Gain near avalanche breakdown: limits and scaling

Model and groups

A layer of thickness W carries a uniform field E = V/W, where V is the reverse voltage across it. Electrons enter at z = 0 and leave at z = W; no holes enter at z = W. The ionisation coefficients, per unit path, are a = A exp(−B/E) for electrons and b = ka for holes, with constant 0 < k < 1.

In steady state the total current density J is uniform, and the electron part obeys dJₙ/dz = aJₙ + b(J − Jₙ), with Jₙ(W) = J. Integration gives the gain M = J/Jₙ(0):

M = (1−k)/[exp(−(1−k)x) − k], x = aW = AW exp(−BW/V).

Thus M depends on three dimensionless groups: V/(BW), AW and k.

Breakdown is the zero of the denominator. With L = ln(1/k), it lies at x_B = L/(1−k), so

n = B/E_B = ln(AW/x_B), V_B = BW/n.

A finite V_B requires AW > x_B.

Voltage: low and near breakdown

For small x, M ≈ 1 + x + (1+k)x²/2. The gain therefore departs from 1 as AW exp(−BW/V).

Near breakdown, set δ = 1 − V/V_B. Then x/x_B = exp[−nδ/(1−δ)], and expansion of the denominator gives

M ≈ [1/(mδ)]·{1 + [n(1−L)/2 − 1]δ}, m = nkL/(1−k).

The leading term is M = (1−k)/[kLn(1−V/V_B)]. Miller's form M = 1/[1 − (V/V_B)^m] has the same leading term, so m is its near-breakdown exponent.

Take M = 2 as the crossover, where the added current equals the injected current. Solving for x gives

V₂ = V_B/[1 + ln(1/r₂)/n], r₂ = ln[2/(1+k)]/L.

Ionisation field B

At fixed V, W and A, large B gives the low-gain limit M − 1 ≈ AW exp(−BW/V). Lowering B towards nV/W brings breakdown, with δ = 1 − nV/(BW).

Thickness and A

At fixed k, large AW gives V_B ≈ [BW/ln(AW)]·[1 + ln(x_B)/ln(AW)]. Just above threshold, η = AW/x_B − 1 is small and V_B ≈ (BW/η)(1 + η/2).

At fixed A and B, d ln V_B/d ln W = 1 − 1/n. The crossover is n = 1, or W* = e·x_B/A, where V_B is smallest. Thinner layers need more voltage, and so do thicker ones.

Coefficient ratio k

For k → 1, m ≈ ln(AW) − (1−k)[1 + ln(AW)]/2.

For k → 0 at fixed x, M ≈ exp(x)·{1 + k[exp(x) − 1 − x]}. Define the crossover by a linear correction of one half: k* = 1/{2[exp(x) − 1 − x]}.

Numbers for a model GaAs diode

Let W = 500 nm and k = 0.8, with assumed A = 4 × 10⁶ cm⁻¹ and assumed B = 2 × 10⁶ V/cm. The results belong to this model.

- Breakdown: x_B = 1.12, n = 5.19, E_B = 3.85 × 10⁵ V/cm, V_B = 19.3 V.
- Exponent: m = 4.63; the k → 1 expansion gives 4.67.
- Voltage crossover: V₂ = 16.8 V.
- Thickness crossover: W* = 7.58 nm. The diode is thicker, with local slope d ln V_B/d ln W = 0.807.
- Ratio crossover at x = x_B: k* = 0.534. The diode's k lies above it, on the side where hole feedback matters.

Gain at two distances from breakdown:

δ = 0.01: full formula 21.8; leading term 21.6; with correction 21.8.
δ = 0.1: full formula 2.43; leading term 2.16; with correction 2.38.

The full gain formula is compared with its low-gain limit 1 + AW exp(−BW/V) and its near-breakdown leading term 1/(mδ) as V varies, with W = 500 nm, k = 0.8, A = 4 × 10⁶ cm⁻¹ and B = 2 × 10⁶ V/cm held fixed. The full curve follows the low-gain limit at the lower voltages and approaches the leading term towards V_B. At the crossover V₂ = 16.8 V, both approximations lie below it.

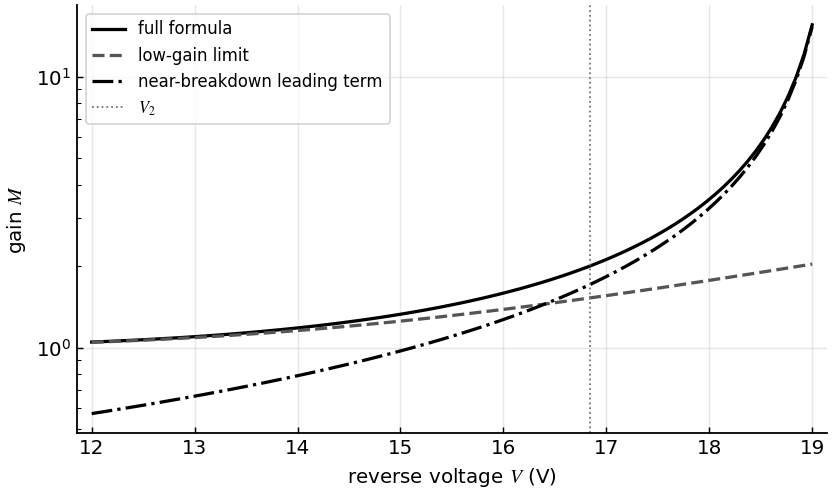

